# How an electron breaks up in a four-channel nanotube

## Problem

Treat a metallic carbon nanotube as a model with $N=4$ channels: two valleys times two spins. Each channel has right and left movers with the linear dispersion $E=\pm\hbar vq$. Energy $E$ is measured from the chemical potential, and $q$ from the Fermi point of the branch concerned. A short-range repulsion $V_0$ acts on the total density, and no other interaction is kept.

Data:

- assumed velocity $v=$ 8 × 10⁵ m/s
- assumed charge parameter $K=$ 0.28, where $K=[1+NV_0/(\pi\hbar v)]^{-1/2}$
- temperatures $T_1=$ 100 K and $T_2=$ 300 K
- binding energy $E_b=$ 50 meV
- wavenumber $Q=$ 0.05 nm⁻¹

Find:

1. the exponent of the density of states far from the ends, and its value at $E=0$ at $T_1$ relative to $T_2$;
2. the density of states and the photoemission weight at $E=-E_b$, relative to $E=0$;
3. the singular energies of the spectral function $A(q,E)$ at $T=0$ and their exponents;
4. the density-of-states exponent at an open end that reflects each channel into itself.

## Solution

### Step 1. Find the normal modes

**Pause and predict:** of the four density modes, how many feel the repulsion?

One does. The interaction contains the sum of the channel densities, so the three orthogonal combinations are neutral and keep the velocity $v$.

Let $b_R$ and $b_L$ annihilate quanta of the total mode with momenta $k$ and $-k$, where $k>0$. With $g=NV_0/(2\pi\hbar)$, each $k$ contributes

$$H_k=\hbar k\left[(v+g)(b_R^\dagger b_R+b_L^\dagger b_L)+g(b_Rb_L+b_L^\dagger b_R^\dagger)\right]$$

up to a constant. Substitute $b_R=\cosh\chi\,\tilde b_R-\sinh\chi\,\tilde b_L^\dagger$, and the same with $R$ and $L$ exchanged. The mixed terms cancel when $e^{-2\chi}=K$. The charge mode then has velocity

$$u=\frac vK,\qquad \sinh^2\chi=\frac{K+1/K-2}{4}.$$

Here $u=$ 2.86 × 10⁶ m/s.

### Step 2. Write the electron in these modes

Define chiral fields by $\rho_{Rj}=\partial_x\phi_{Rj}/2\pi$, and likewise for $L$. Bosonization gives $\psi_{Rj}\propto e^{i\phi_{Rj}}$. The normalized total field is $\Phi_R=\sum_j\phi_{Rj}/\sqrt N$, so one channel contains $\Phi_R/\sqrt N$. The neutral fields carry the remaining squared weight, $1-1/N$.

The rotation of Step 1 gives $\Phi_R=\cosh\chi\,\tilde\Phi_R-\sinh\chi\,\tilde\Phi_L$. Each independent field contributes a power equal to its squared weight. At $T=0$, with short-distance cutoff $a$ and the Fermi-point phase removed,

$$\langle\psi(x,t)\psi^\dagger(0,0)\rangle\propto
\frac{1}{[a+i(vt-x)]^{g_0}\,[a+i(ut-x)]^{g_+}\,[a+i(ut+x)]^{g_-}},$$

$$g_0=1-\frac1N,\qquad g_+=\frac1N+c,\qquad g_-=c,\qquad c=\frac{K+1/K-2}{4N}.$$

For $N=4$ the denominator of $c$ is 16, and $c=$ 0.116. For one spinful channel, $N=2$, it is 8.

### Step 3. Density of states away from the ends

**Pause and predict:** set $x=0$. Which power of time remains?

The three exponents add up to $1+2c$. At times long compared with $a/v$ the correlator is therefore proportional to $(it)^{-(1+2c)}$. The integral

$$\int_0^\infty E^{\alpha}e^{-Es}\,dE=\frac{\Gamma(1+\alpha)}{s^{1+\alpha}}$$

continued to $s=it/\hbar$ with a small positive real part, identifies the energy dependence:

$$\rho(E)\propto|E|^\alpha,\qquad \alpha=2c=\frac{K+1/K-2}{4N}\times2 .$$

The removal side follows from the particle–hole symmetry of the linear model. The result is $\alpha=$ 0.231.

### Step 4. Add temperature

Thermal bosons multiply the correlation of each field. For a mode of velocity $v_i$ and distance $z$, put $\ell=\hbar v_i/(k_BT)$. The extra logarithm is

$$-\int_0^\infty\frac{dk}{k}\,\frac{2(1-\cos kz)}{e^{k\ell}-1}
=-\ln\frac{\sinh(\pi z/\ell)}{\pi z/\ell}.$$

At $x=0$ we have $z=v_it$, so all modes share the argument $\pi k_BTt/\hbar$. For $\ell\gg a$, the time $t$ in the power law is replaced by $(\hbar/\pi k_BT)\sinh(\pi k_BTt/\hbar)$.

Shift the time contour by $-i\hbar/(2k_BT)$. The hyperbolic sine becomes a hyperbolic cosine, and the Fourier factor yields $e^{E/2k_BT}$. The remaining integral is

$$\int_{-\infty}^{\infty}\frac{e^{i\kappa y}}{\cosh^{1+\alpha}y}\,dy
=\frac{2^\alpha}{\Gamma(1+\alpha)}\left|\Gamma\!\left(\frac{1+\alpha+i\kappa}{2}\right)\right|^2,
\qquad \kappa=\frac{E}{\pi k_BT}.$$

This gives the electron-addition part. By detailed balance, the removal part is $e^{-E/k_BT}$ times the addition part. Their sum is

$$\rho(E,T)\propto T^\alpha\cosh\frac{E}{2k_BT}
\left|\Gamma\!\left(\frac{1+\alpha}{2}+\frac{iE}{2\pi k_BT}\right)\right|^2 .$$

**Pause and predict:** what should happen when $k_BT\ll|E|$?

Stirling's formula gives $|\Gamma(x+iy)|^2\to2\pi|y|^{2x-1}e^{-\pi|y|}$. The exponential cancels against the hyperbolic cosine, the powers of $T$ cancel, and $|E|^\alpha$ returns.

At $E=0$ the temperature ratio is

$$\frac{\rho(0,T_1)}{\rho(0,T_2)}=\left(\frac{T_1}{T_2}\right)^\alpha,$$

which equals 0.775.

For the second question, use the dimensionless number $y=E_b/(2\pi k_BT)$. It equals 0.923 at $T_1$ and 0.308 at $T_2$. The relative density of states is

$$\frac{\rho(-E_b,T)}{\rho(0,T)}=\cosh(\pi y)\,
\frac{|\Gamma((1+\alpha)/2+iy)|^2}{\Gamma((1+\alpha)/2)^2}.$$

It is 1.44 at $T_1$ and 1.11 at $T_2$. The dip at the chemical potential is thus deeper, relative to this energy, at the lower temperature.

The density of states away from the ends, in units of $\rho(0,T_2)$, is plotted against $|E|$ on a logarithmic energy axis for $T_1=$ 100 K, $T_2=$ 300 K and the limit $T=0$, with $N=4$ and $K=$ 0.28 held fixed. Each thermal curve is level at small $|E|$ and joins the power law $|E|^\alpha$ at large $|E|$. At $T_1$ the level part is lower and the power law is reached at a smaller energy.

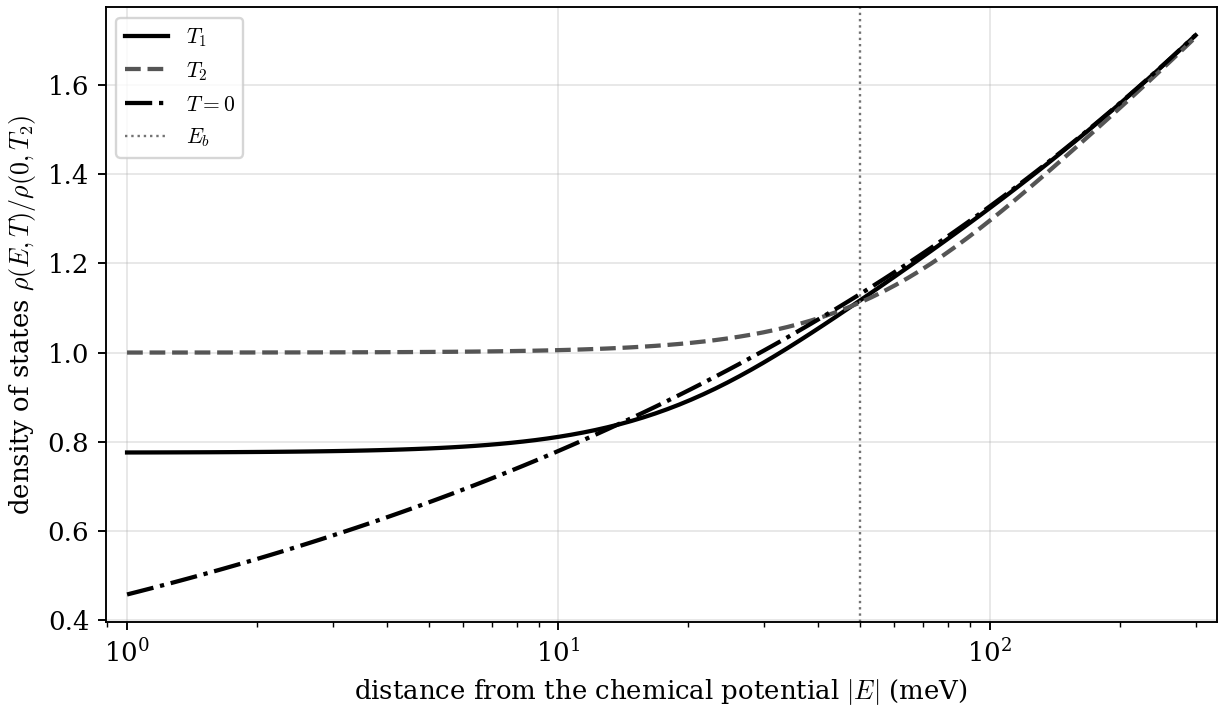

Take the photoemission weight as the removal part of the spectrum, with a constant matrix element. In the ratio, $\cosh(\pi y)$ is replaced by $e^{\pi y}$. The result at $T_2$ is 1.94. It exceeds the density-of-states ratio because the occupation at $-E_b$ is larger than the value $1/2$ at $E=0$.

### Step 5. Share out energy and momentum

Return to $T=0$. Each factor of the correlator is a superposition of plane waves:

$$\frac{1}{(a+iz)^g}=\frac{1}{\Gamma(g)}\int_0^\infty dp\,p^{g-1}e^{-ap}e^{-ipz}.$$

The Fourier transform over $x$ and $t$ then gives, for electron addition and momenta well below $1/a$,

$$A(q,E)\propto\int_0^\infty\! dp_0\,dp_+\,dp_-\;
p_0^{g_0-1}p_+^{g_+-1}p_-^{g_--1}\,
\delta(q-p_0-p_++p_-)\,
\delta\!\left(\frac E\hbar-vp_0-up_+-up_-\right).$$

The added electron shares its momentum among neutral quanta, right-moving charge quanta and left-moving charge quanta. A singularity arises where one group takes all the momentum.

**Neutral edge.** Let $q>0$ and eliminate $p_0$:

$$\frac E\hbar-vq=(u-v)p_++(u+v)p_- .$$

Both terms on the right are non-negative, since $u>v$. Near the edge both momenta scale with the distance $\delta=E/\hbar-vq$. Two integrations and one delta function give $\delta^{g_++g_--1}$.

**Right-moving charge edge.**

**Pause and predict:** which two exponents enter when $p_+$ takes the momentum?

They are $g_0$ and $g_-$. The distance is now

$$\frac E\hbar-uq=2up_--(u-v)p_0,$$

which can have either sign. Scaling both momenta with $|\delta|$ gives $|\delta|^{g_0+g_--1}$ on both sides. The scaled integral converges at large momentum for $g_0+g_-<1$, that is, for $c<1/N$. The present data satisfy this condition.

**Left-moving charge edge.** Let $q<0$, so that $p_-$ can take all the momentum:

$$\frac E\hbar-u|q|=(u+v)p_0+2up_+ .$$

The onset is one-sided, with exponent $g_0+g_+-1=c$.

| Location | Exponent, $N=2$ | Exponent, $N=4$ | Model value, $N=4$ |
|---|---|---|---|
| $E=\hbar vq$ | $2c-1/2$ | $2c-3/4$ | −0.519 |
| $E=\hbar uq$ | $c-1/2$ | $c-1/4$ | −0.134 |
| $E=-\hbar uq$ | $c$ | $c$ | 0.116 |

Each column uses its own $c$ from Step 2. For $N=2$ the neutral edge is the spinon edge and the charge edge is the holon edge. For $N=4$ the neutral edge combines spin and valley modes.

Particle–hole symmetry, $A(q,E)=A(-q,-E)$, carries the result to photoemission. At $q=-Q$ the two divergences lie at

$$E=-\hbar vQ\quad\text{and}\quad E=-\hbar uQ,$$

which are −26.3 meV and −94.0 meV. At $q=+Q$, the removal spectrum starts at the second of these energies and grows from zero just beyond this onset.

**Pause and predict:** which divergence is steeper?

The neutral one, because its exponent is more negative. Halving the distance to the edge multiplies the leading singular term by 1.43 at the neutral edge and by 1.10 at the charge edge.

### Step 6. Move to an open end

At an end, $x=0$, no current flows, so the right and left densities are equal there. For the rotated charge mode write

$$\tilde\rho_R=f(ut-x),\qquad\tilde\rho_L=f(ut+x).$$

Let $F$ be the antiderivative of $f$. Integration over $x$ gives $\tilde\Phi_R=-2\pi F(ut-x)$ and $\tilde\Phi_L=2\pi F(ut+x)$, up to constants and normalization. At the end,

$$\Phi_R=-(\cosh\chi+\sinh\chi)\,2\pi F(ut)=-\frac{2\pi F(ut)}{\sqrt K}.$$

**Pause and predict:** what is the total power of time now?

The charge field contributes $1/(NK)$ and the neutral fields contribute $1-1/N$. Subtracting 1, as in Step 3, gives

$$\alpha_{\rm end}=\frac{1/K-1}{N}.$$

For $N=2$ this is $(1/K-1)/2$. For the four-channel tube it is $(1/K-1)/4=$ 0.643, which is larger than the exponent away from the ends. The thermal argument of Step 4 applies with $\alpha_{\rm end}$ in place of $\alpha$. Between $T_2$ and $T_1$, the density of states at $E=0$ therefore falls to 0.493 of its value at the end, compared with 0.775 away from the ends.

## Answers

1. $\alpha=$ 0.231, and $\rho(0,T_1)/\rho(0,T_2)=$ 0.775.
2. The relative density of states at $-E_b$ is 1.44 at $T_1$ and 1.11 at $T_2$. The relative photoemission weight at $T_2$ is 1.94.
3. At $q=-Q$ the divergences lie at −26.3 meV, with exponent −0.519, and at −94.0 meV, with exponent −0.134. At $q=+Q$ the onset at −94.0 meV has exponent 0.116.
4. $\alpha_{\rm end}=$ 0.643.

**Check yourself:** set $K=1$. Then $c=\alpha=\alpha_{\rm end}=0$, and the identity $|\Gamma(1/2+iy)|^2=\pi/\cosh\pi y$ makes $\rho(E,T)$ independent of both energy and temperature, as it must be for free electrons with linear dispersion.